\section*{Residual word error rate: the assumption of independent bit errors}

\textbf{Premises.} A word has $n$ bits, check bits included. The decoder restores every word with at most $t<n$ wrong bits and fails on every other word. Each bit is wrong with probability $p$, where $0<p<1$.

\textbf{Result with independence.} The residual word error rate is
\begin{equation}
P(p)=\sum_{k=t+1}^{n}\binom nk p^k(1-p)^{n-k}\le B,\qquad B=\binom{n}{t+1}p^{t+1},
\end{equation}
and $P/B\to1$ as $np\to0$ at fixed $t$.

\textbf{Result without independence.} Let all bits of a word share a factor $X=1+s$ or $X=1-s$, each with probability $1/2$, where $0<s<1$ and $p(1+s)<1$. Given $X$, bits fail independently with probability $pX$. The mean bit error probability is still $p$, but the word error rate becomes $Q=P+D+O(s^4)$, with
\begin{equation}
D=\frac{s^2}{2}(t+1)B(1-p)^{n-t-1}\left[t-\frac{(n-t-1)p}{1-p}\right].
\end{equation}
As $np\to0$ at fixed $t$, $D/P\to t(t+1)s^2/2$.

\textbf{Where the assumption enters.} Independence gives $t+1$ chosen bits the joint error probability $p^{t+1}$. A word fails if at least one such set is entirely wrong, so summing over the sets gives $P\le B$. Keeping the term $k=t+1$ alone gives
\begin{equation}
P\ge B(1-p)^{n-t-1}\ge B(1-np),
\end{equation}
which proves the limit. With the shared factor, the joint probability is the mean of $(pX)^{t+1}$ instead of $p^{t+1}$.

Replacing $p^{t+1}$ by the mean of $(pX)^{t+1}$ is what lifts the word error rate above $B$ in the figure, which shows $P/B$ and $Q/B$ against $p$ for $n=$ 1100, $t=$ 4 and an assumed shift $s=$ 0.2. As $p$ falls, $P/B$ approaches 1 from below, while $Q/B$ crosses 1 and levels off above it.

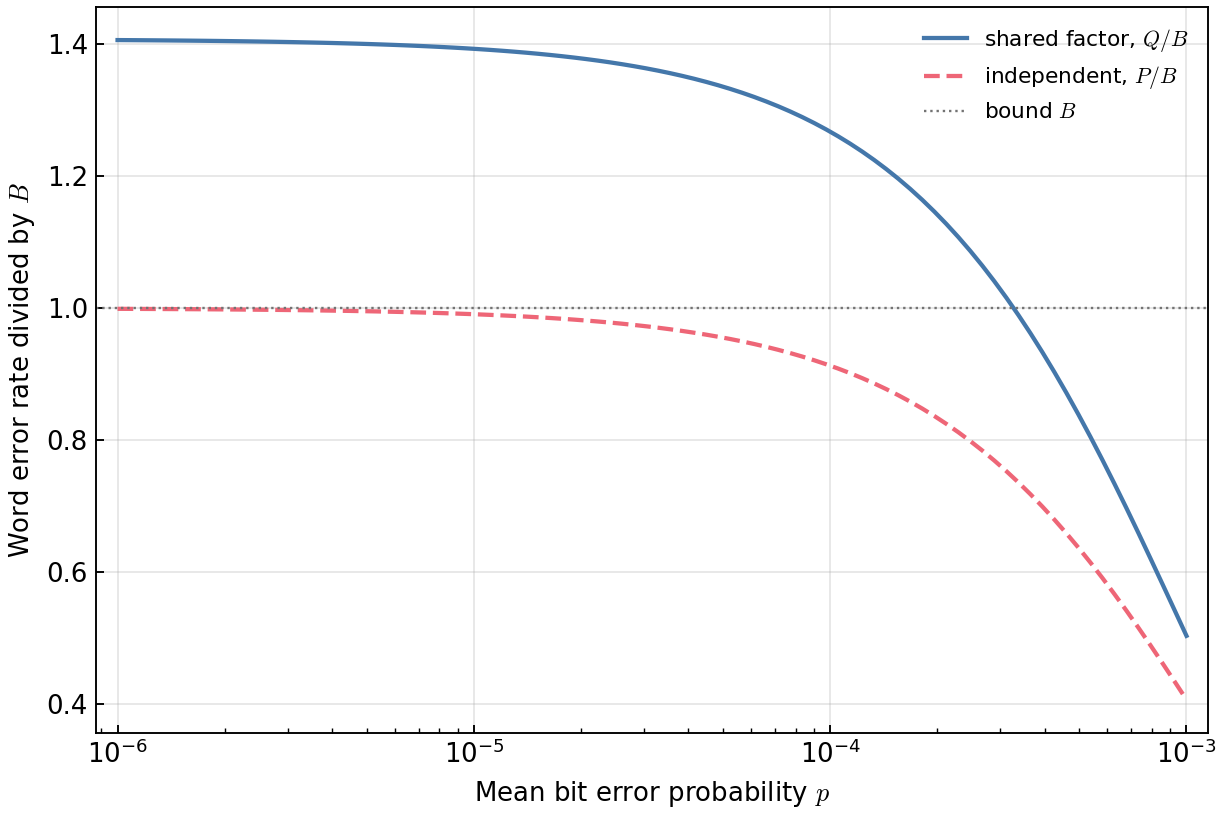

\textbf{Proof of the correction.} Averaging over $X$ gives
\begin{equation}
Q=\tfrac12\left[P(p+sp)+P(p-sp)\right]=P(p)+\tfrac12s^2p^2P''(p)+O(s^4),
\end{equation}
since odd powers of $s$ cancel. Differentiating the binomial sum term by term, neighbouring terms cancel and leave
\begin{equation}
P'(p)=(t+1)\binom{n}{t+1}p^t(1-p)^{n-t-1}.
\end{equation}
A second differentiation gives $D=s^2p^2P''/2$ as stated. Since $P(0)=0$, integrating $P'$ also gives a form suited to evaluation:
\begin{equation}
P(p)=(t+1)B\int_0^1u^t(1-pu)^{n-t-1}\,du.
\end{equation}

\textbf{Size for an embedded DRAM page.} Take a model page of 1100 bits, corrected as one word, with $t=4$ and a bit error probability of 10⁻⁴, so that $np$ is 0.11. The shared relative shift $s$ is assumed to be 0.2.

\begin{center}
\begin{tabular}{ll}
Quantity & Value\\ \hline
Independent rate $P$ & 1.21 × 10⁻⁷\\
Bound $B$ & 1.33 × 10⁻⁷\\
First correction $D$ & 4.64 × 10⁻⁸\\
Relative correction $D/P$ & 38.2 \%\\
Full change $(Q-P)/P$ & 38.9 \%\\
Ratio $Q/B$ & 1.27
\end{tabular}
\end{center}

The ratio $Q/B$ exceeds 1: $B$ is no longer a bound once the page shares this shift. Two bits of the page have covariance $p^2s^2$ and variance $p(1-p)$ each, hence the correlation coefficient
\begin{equation}
\rho=\frac{ps^2}{1-p},
\end{equation}
which is 4.00 × 10⁻⁶ here. The relative correction $D/P$ is thus larger than the correlation coefficient $\rho$ by a factor of 9.55 × 10⁴.